# Capacitance of a sensor filled with a weakly polar process fluid

## Problem

A model process fluid fills the entire field region of a capacitive sensor at 300 K. The empty capacitance is $C_0=$ 10 pF. The molecules are non-polarisable hard spheres of diameter $\sigma$ with central point dipoles. The assumed number density is $n=$ 2 × 10²⁷ m⁻³ and the assumed dipole moment is $\mu=$ 4 × 10⁻³⁰ C m.

Use low-density hard-sphere structure: every configuration without overlap has equal weight before the dipoles interact.

1. Derive the relative permittivity $\varepsilon$ through third order in $\mu^2/k_BT$.
2. Find the capacitance and its shift from the Debye result at the same order.
3. Compare the cubic coefficient with those of Debye, Onsager and the mean spherical approximation (MSA).

## Solution

### 1. Permittivity

SI units are used. For a large spherical sample of $N$ molecules in vacuum, linear response gives

$$X\equiv\frac{\varepsilon-1}{\varepsilon+2}=y\,\frac{\langle M^2\rangle}{N\mu^2},\qquad y=\frac{n\mu^2}{9\varepsilon_0k_BT},$$

where $\mathbf M$ is the total moment without applied field. The pair energy is

$$u_{ij}=-\frac{\mu^2}{4\pi\varepsilon_0}\,\mathbf s_i\cdot\mathsf T_{ij}\cdot\mathbf s_j,\qquad \mathsf T=\frac{3\hat{\mathbf r}\hat{\mathbf r}-\mathsf 1}{r^3},$$

with unit vectors $\mathbf s_i$ along the dipoles. Since $y$ is first order, $\langle M^2\rangle$ is needed through second order.

The first-order term vanishes because $\mathrm{tr}\,\mathsf T=0$. At second order, averaging over orientations leaves the chains $u_{ik}u_{kj}$, each with the factor

$$\tfrac1{27}\mathrm{tr}(\mathsf T_{ik}\mathsf T_{kj})=\frac{6P_2(\cos\gamma)}{27\,r_{ik}^3r_{kj}^3},$$

where $\gamma$ is the angle at $k$.

Write the condition $r_{ij}>\sigma$ as 1 minus the overlap region $r_{ij}<\sigma$. The 1 contributes zero in the large-sample limit: a uniformly polarised sphere and a smaller sphere cut from it produce the same field at $k$, so $\mathsf T$ integrates to zero between them. The overlap region remains, with a minus sign:

$$\frac{\langle M^2\rangle}{N\mu^2}=1-\frac{1}{27}\left(\frac{9y}{4\pi}\right)^2K.$$

With $r=r_{ik}/\sigma$, $s=r_{kj}/\sigma$ and $c=(r^2+s^2-1)/(2rs)$, integrating over angles gives

$$K=24\pi^2\int_1^\infty\frac{dr}{r}\,I(r),\qquad I(r)=\int_{\max(1,\,r-1)}^{r+1}\frac{c-c^3}{s}\,ds.$$

The inner integral is $I=r/4-r^3/24$ for $1<r<2$ and $I=4/(3r^3)$ for $r>2$. Hence $K=24\pi^2\cdot\frac{5}{24}=5\pi^2$; the diameter cancels. Therefore

$$X=y-\tfrac{15}{16}y^3.$$

Expanding $\varepsilon=(1+2X)/(1-X)$ to the same order gives

$$\boxed{\varepsilon=1+3y+3y^2+\tfrac{3}{16}y^3}$$

### 2. Numbers

The numerator of $y$ is

$n\mu^2=$ (2 × 10²⁷ m⁻³)(4 × 10⁻³⁰ C m)² = 3.20 × 10⁻³² C² m⁻¹.

The denominator is

$9\varepsilon_0k_BT=$ 9 (8.854 × 10⁻¹² C² J⁻¹ m⁻¹)(1.381 × 10⁻²³ J K⁻¹)(300 K) = 3.30 × 10⁻³¹ C² m⁻¹.

The units cancel, so $y=$ 0.09695 and $\varepsilon=$ 1.3192. The filled capacitance is

$C=\varepsilon C_0=$ 13.192 pF.

Debye's relation $X=y$ gives $3y^3$ as the cubic term of $\varepsilon$. The shift from it is

$\Delta C=-\frac{45}{16}y^3C_0=$ −0.0256 pF.

### 3. Cubic coefficients of $X$

- **Debye:** $X=y$ gives 0.
- **Onsager:** $(\varepsilon-1)(2\varepsilon+1)/(9\varepsilon)=y$ becomes $y=X+2X^3+\dots$, which gives $-2$.
- **MSA:** with $q(z)=(1+2z)^2/(1-z)^4$, its equations are $3y=q(2\xi)-q(-\xi)$ and $\varepsilon=q(2\xi)/q(-\xi)$. Expansion in $\xi$ gives $y=8\xi+\dots$ and $X=y(1-60\xi^2+\dots)$, hence $-\frac{15}{16}$, the coefficient derived above.

The comparison of the cubic coefficients is shown here as $X/y$ against $y$, the only parameter in these relations, with the full Onsager and MSA results beside the third-order one. At small $y$ the MSA curve merges with the third-order result, while Onsager's falls away from Debye's constant value about twice as fast. The model fluid, at $y=$ 0.0970, lies where the MSA and third-order curves still nearly coincide; towards larger $y$ the MSA curve rises above the third-order one.

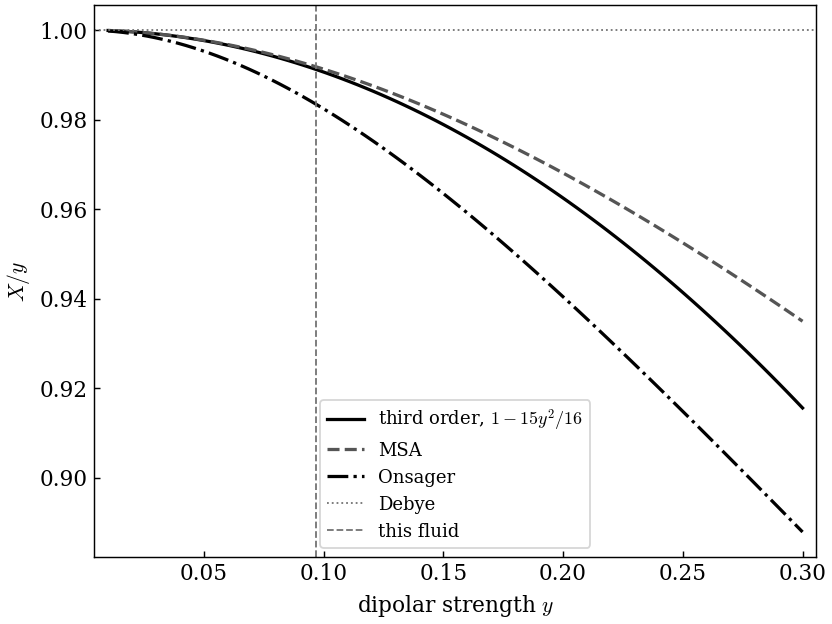

